# Retardation of a gallium tracer by pairing with arsenic in silicon

## Question

A silicon wafer is doped uniformly with arsenic to a total concentration $T_B$ = 10²⁰ cm⁻³. Far from any surface it holds a buried gallium tracer with a Gaussian profile of peak concentration $T_{A0}$ = 10¹⁷ cm⁻³ and standard deviation $\sigma_0$ = 20 nm. The wafer is annealed for $t$ = 3600 s at 1000 °C, an absolute temperature $\Theta$ = 1273.15 K. Find the effective diffusivity of the gallium and the final width of its profile in the following model.

1. Gallium is a singly charged acceptor A⁻ and arsenic a singly charged donor B⁺. Each atom is either free or bound in a neutral nearest-neighbour pair AB. The free concentrations are $C_A$ and $C_B$, the pair concentration is $C_p$, and the totals are

$$T_A=C_A+C_p,\qquad T_B=C_B+C_p. \tag{1}$$

2. Pairs and free arsenic are immobile, so $T_B$ stays uniform.

3. Free gallium moves along the depth $x$ with the flux $-D\,\partial C_A/\partial x$, and no drift term is included. The constant $D$ is the diffusivity of unpaired gallium at the Fermi level and point-defect concentrations of the doped host, which are taken as uniform and steady. Conservation of gallium then reads

$$\frac{\partial T_A}{\partial t}=D\,\frac{\partial^2 C_A}{\partial x^2}. \tag{2}$$

4. Free ions and pairs form an ideal dilute solution, and the reaction A⁻ + B⁺ ⇌ AB is in local equilibrium with the constant

$$K=\frac{z}{N_s}\exp\!\left(\frac{E_b}{k_\mathrm{B}\Theta}\right),\qquad E_b=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r d}. \tag{3}$$

Here $z$ = 4 is the number of nearest neighbours in the diamond lattice, $N_s$ is the density of lattice sites, and $E_b>0$ is the binding energy, modelled as the unscreened Coulomb energy of two elementary charges at the separation $d$.

The assumed model parameters are $N_s$ = 5 × 10²² cm⁻³, $d$ = 0.25 nm and $D$ = 10⁻¹⁴ cm²/s. The dielectric constant $\varepsilon_r$ = 11.7 is a compiled room-temperature value for silicon (Ioffe Institute) and is assumed to apply at the anneal temperature. The numerical results below are therefore those of the model.

Equation (3) gives $E_b$ = 0.492 eV and, with $k_\mathrm{B}\Theta$ = 0.110 eV, the pairing constant $K$ = 7.11 × 10⁻²¹ cm³. Define the dimensionless pairing strength

$$\beta=KT_B .$$

In this wafer $\beta$ = 0.711.

If the gallium obeys $\partial T_A/\partial t=D_\mathrm{eff}\,\partial^2T_A/\partial x^2$ with a constant $D_\mathrm{eff}$, its profile stays Gaussian:

$$T_A(x,t)=T_{A0}\,\frac{\sigma_0}{\sigma}\exp\!\left(-\frac{x^2}{2\sigma^2}\right),\qquad \sigma^2=\sigma_0^2+2D_\mathrm{eff}\,t, \tag{4}$$

with $x$ measured from the peak. What remains is to find $D_\mathrm{eff}$.

## Wrong attempt

**This attempt is wrong, and so is its answer. Its lines are labelled W.**

*Step 1.* The law of mass action is written with the gallium and arsenic concentrations named in the question:

$$C_p=K\,T_A T_B. \tag{W1}$$

*Step 2.* The mobile gallium is the total less the paired part:

$$C_A=T_A-C_p=(1-\beta)\,T_A. \tag{W2}$$

*Step 3.* Since $\beta$ is uniform, substitution into (2) gives a diffusion equation for $T_A$ with the coefficient

$$D_\mathrm{W}=(1-\beta)\,D. \tag{W3}$$

*Step 4.* With the numbers of the question, $D_\mathrm{W}/D$ = 0.289, and (4) gives the width.

**Wrong answer:** $D_\mathrm{W}$ = 2.89 × 10⁻¹⁵ cm²/s and $\sigma_\mathrm{W}$ = 49.8 nm.

## The symptom

The wrong answer is positive, is smaller than $D$, and returns to $D$ when the arsenic is removed. The fault shows when the same formula is taken to stronger pairing.

**A bound that needs no pairing law.** Multiply (2) by $x^2$ and integrate twice by parts, for a profile that decays at large $|x|$. This gives

$$\frac{d}{dt}\int x^2T_A\,dx=2D\int C_A\,dx .$$

The dose $\int T_A\,dx$ is conserved, so the variance of the profile grows at the rate

$$\frac{d\sigma^2}{dt}=2D\,\frac{\int C_A\,dx}{\int T_A\,dx}. \tag{5}$$

Concentrations cannot be negative, so (1) requires $0\le C_A\le T_A$. By (5), any constant effective diffusivity must then satisfy

$$0\le D_\mathrm{eff}\le D. \tag{6}$$

Immobile pairs can slow the spreading, but they cannot reverse it.

**The attempt breaks the bound.** Equation (W3) is negative for $\beta>1$, that is, for arsenic concentrations above $1/K$ = 1.41 × 10²⁰ cm⁻³. Raise the doping to $T_B$ = 2 × 10²⁰ cm⁻³, where $\beta$ = 1.42. Equation (W1) then places 1.42 × 10¹⁷ cm⁻³ of pairs at the peak, where there are just 10¹⁷ cm⁻³ of gallium atoms to make them from. The free concentration (W2) is negative, and $D_\mathrm{W}/D$ = −0.422. If $D$ is kept at 10⁻¹⁴ cm²/s, then according to (4) the profile would sharpen during the anneal and collapse to zero width after 474 s.

**The attempt has no saturation.** As $K\to\infty$, pairing must stop when the scarcer partner is used up, so $C_p$ cannot exceed $\min(T_A,T_B)$. Equation (W1) instead grows without limit in proportion to $K$.

## The faulty line

The faulty line is **(W1)**. Steps 2 to 4 follow correctly from it.

The law of mass action relates the concentrations of the species that take part in the reaction, and these are the *free* ions. To see this, count the sites open to one gallium atom. Per unit volume there are $N_s$ ordinary sites, to leading order in the dopant site fraction, each with statistical weight 1. There are also $zC_B$ sites next to an arsenic ion that has no partner yet, each with weight $\exp(E_b/k_\mathrm{B}\Theta)$. The ratio of paired to free gallium is the ratio of the summed weights:

$$\frac{C_p}{C_A}=\frac{zC_B}{N_s}\exp\!\left(\frac{E_b}{k_\mathrm{B}\Theta}\right)=KC_B .$$

The line should therefore read

$$C_p=K\,C_AC_B=K\,(T_A-C_p)(T_B-C_p). \tag{7}$$

Equation (W1) treats atoms that are already paired as if they were available to pair again.

Back-substitution exposes the slip even at the doping of the question, where nothing turns negative. The concentrations found in the attempt give

$$\frac{C_p}{C_AC_B}=\frac{K}{(1-KT_B)(1-KT_A)},$$

which at the peak is 3.46 times the equilibrium constant.

The slip consists of two replacements, and they do unequal harm.

- Replacing $C_B$ by $T_B$ divides the product $C_AC_B$ in (7) by $1-C_p/T_B$. The fraction $C_p/T_B$ is at most $T_A/T_B$, which is 0.00100 at the peak.
- Replacing $C_A$ by $T_A$ divides that product by $1-C_p/T_A$, where $C_p/T_A$ is the paired share of the gallium. Since $C_p/C_A=KC_B$, this share is set by the arsenic and does not vanish as the tracer is diluted.

The second replacement causes the wrong answer. Made alone, it gives $C_p=KT_A(T_B-C_p)$, or $C_p=KT_AT_B/(1+KT_A)$, which reduces to (W1) for $KT_A\ll1$. A small gallium concentration does not imply a small paired fraction of the gallium.

## Mended derivation

### Pair concentration

Dividing (7) by $K$ and expanding gives a quadratic equation:

$$C_p^2-S\,C_p+T_AT_B=0,\qquad S=T_A+T_B+\frac1K .$$

Its discriminant is positive, because

$$\Delta=S^2-4T_AT_B=\left(T_A-T_B+\frac1K\right)^2+\frac{4T_B}{K}. \tag{8}$$

The left side of the quadratic equals $T_AT_B>0$ at $C_p=0$ and equals $-\min(T_A,T_B)/K<0$ at $C_p=\min(T_A,T_B)$. The smaller root therefore lies between these two points. The larger root lies above both and is rejected, since it makes a free concentration negative. Hence

$$\boxed{C_p=\frac{S-\sqrt{S^2-4T_AT_B}}{2}}=\frac{2T_AT_B}{S+\sqrt{\Delta}}. \tag{9}$$

As $K\to\infty$, $S\to T_A+T_B$ and $\sqrt\Delta\to|T_A-T_B|$. Thus $C_p\to\min(T_A,T_B)$, which is the saturation that the attempt lacked.

For weak pairing, expansion of (9) in powers of $K$ gives

$$C_p=KT_AT_B\left[1-K(T_A+T_B)+\dots\right].$$

Equation (W1) is the first term of this series, and its use requires $K(T_A+T_B)\ll1$. With $\beta$ = 0.711 the wafer does not meet that condition.

### Effective diffusivity

With $T_B$ uniform, $C_A=T_A-C_p$ depends on position through $T_A$ alone. The chain rule turns the flux into $-D_\mathrm{eff}\,\partial T_A/\partial x$, and differentiation of (9) gives

$$D_\mathrm{eff}=D\left(\frac{\partial C_A}{\partial T_A}\right)_{T_B}=\frac D2\left[1+\frac{T_A-T_B+1/K}{\sqrt\Delta}\right]. \tag{10}$$

By (8), the fraction inside the bracket lies between $-1$ and $1$ and increases with $T_A$. So $0<D_\mathrm{eff}<D$ for all positive $K$, $T_A$ and $T_B$.

In the tracer limit $T_A\ll T_B+1/K$, both $S$ and $\sqrt\Delta$ tend to $T_B+1/K$. Equation (9) then gives

$$C_p=\frac{\beta}{1+\beta}\,T_A,\qquad C_A=\frac{T_A}{1+\beta},$$

and (10) becomes

$$\boxed{D_\mathrm{eff}=\frac{D}{1+KT_B}}. \tag{11}$$

The diffusivity is reduced by the free fraction of the tracer, in agreement with (5) and (6). The quantity $\beta$ is the ratio of paired to *free* gallium, whereas the attempt used it as the ratio of paired to *total* gallium.

### Check from the rate equations

Equation (11) can be recovered without imposing local equilibrium. Let pairs form at the rate $k_fC_AC_B$ and break up at the rate $k_rC_p$, with $k_f/k_r=K$. For $T_A\ll T_B$, put $C_B=T_B$, so that

$$\frac{\partial C_A}{\partial t}=D\frac{\partial^2C_A}{\partial x^2}-k_r\beta C_A+k_rC_p,\qquad \frac{\partial C_p}{\partial t}=k_r\beta C_A-k_rC_p .$$

A mode proportional to $\exp(iqx-\lambda t)$ solves these equations if

$$\lambda^2-\left[Dq^2+k_r(1+\beta)\right]\lambda+k_rDq^2=0 .$$

For $Dq^2\ll k_r(1+\beta)$ the smaller root is $\lambda=Dq^2/(1+\beta)$, the decay rate of a diffusion mode with the coefficient (11). The larger root, close to $k_r(1+\beta)$, is the rate at which local equilibrium is established. Premise 4 thus requires this rate to be large compared with both $1/t$ and $D/\sigma_0^2$.

### Correct answer

The paired fraction of the gallium is 0.416, and the free fraction is $D_\mathrm{eff}/D$ = 0.584. Equations (11) and (4) give

**$D_\mathrm{eff}$ = 5.84 × 10⁻¹⁵ cm²/s and $\sigma$ = 67.9 nm.**

Because (10) increases with $T_A$, its departure from the tracer limit is largest at the peak of the profile. At the initial peak it exceeds (11) by 0.035 %, which justifies the constant coefficient used in (4).

## Size of the error

Dividing (W3) by (11) gives

$$\frac{D_\mathrm{W}}{D_\mathrm{eff}}=(1-\beta)(1+\beta)=1-\beta^2. \tag{12}$$

The relative error in the diffusivity is $-\beta^2$, so the slip overstates the retardation at every doping. For the wafer of the question the wrong diffusivity is about half the correct one.

| Quantity | Wrong attempt | Correct | Relative error |
|---|---|---|---|
| Paired fraction of gallium | 0.711 | 0.416 | +71.1 % |
| Effective diffusivity (cm²/s) | 2.89 × 10⁻¹⁵ | 5.84 × 10⁻¹⁵ | −50.5 % |
| Final width $\sigma$ (nm) | 49.8 | 67.9 | −26.6 % |
| Final peak concentration (cm⁻³) | 4.02 × 10¹⁶ | 2.95 × 10¹⁶ | +36.3 % |

The width is less affected than the diffusivity, because (4) takes a square root and because the initial variance $\sigma_0^2$ is common to both answers.

The next table varies the arsenic concentration at the same temperature. Each diffusivity is divided by the value of $D$ that belongs to that doping.

| $T_B$ (cm⁻³) | $\beta$ | Wrong: $1-\beta$ | Correct: $1/(1+\beta)$ | Relative error |
|---|---|---|---|---|
| 10¹⁹ | 0.0711 | 0.929 | 0.934 | −0.505 % |
| 5 × 10¹⁹ | 0.355 | 0.645 | 0.738 | −12.6 % |
| 10²⁰ | 0.711 | 0.289 | 0.584 | −50.5 % |
| 2 × 10²⁰ | 1.42 | −0.422 | 0.413 | −202 % |

The two formulas agree to first order in $\beta$, so a check of the initial slope at light doping cannot tell them apart. By (12), the error stays below 10 % for $\beta$ below 0.316, which here means $T_B$ below 4.45 × 10¹⁹ cm⁻³.

The straight line of the attempt, tangent to the correct curve at $\beta=0$, falls through zero at $\beta=1$ and breaks the bound (6), while the correct curve flattens and stays positive. The plot shows (W3) and the tracer result (11), each divided by $D$, against $\beta=KT_B$, which at 1000 °C reaches 1 for $T_B$ = 1.41 × 10²⁰ cm⁻³. The wafer of the question, at $\beta$ = 0.711, lies where the wrong value is still positive but only about half the correct one.

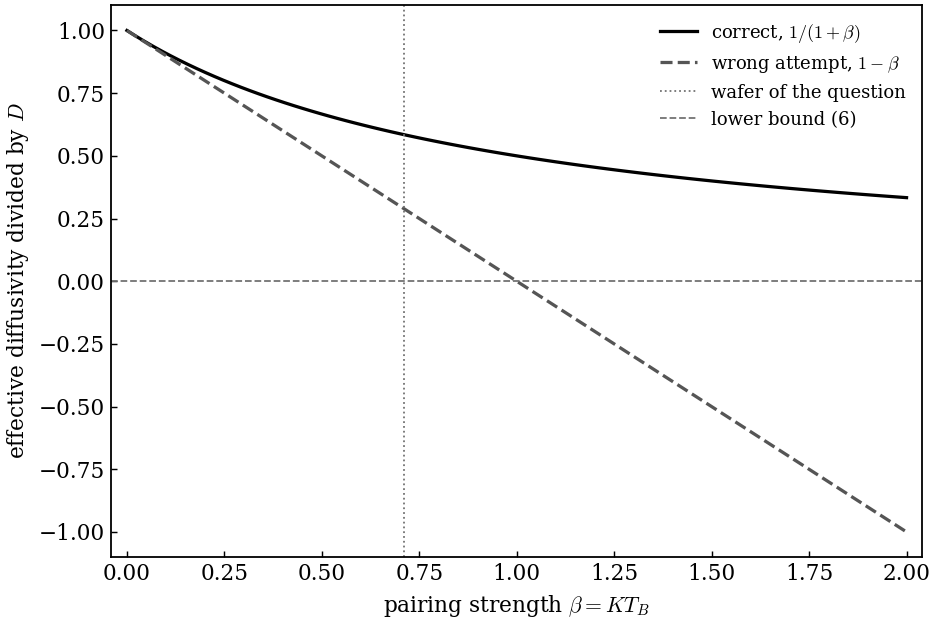

The slip also distorts a binding energy deduced from a given retardation. Setting the correct ratio $1/(1+\beta)$ equal to the wrong expression $1-K_\mathrm{W}T_B$ yields the apparent constant $K_\mathrm{W}=K/(1+\beta)$. By (3), the apparent binding energy is then too low by

$$k_\mathrm{B}\Theta\,\ln(1+\beta).$$

For this wafer the shortfall is 0.0589 eV, so the faulty formula returns 0.433 eV in place of the model's 0.492 eV.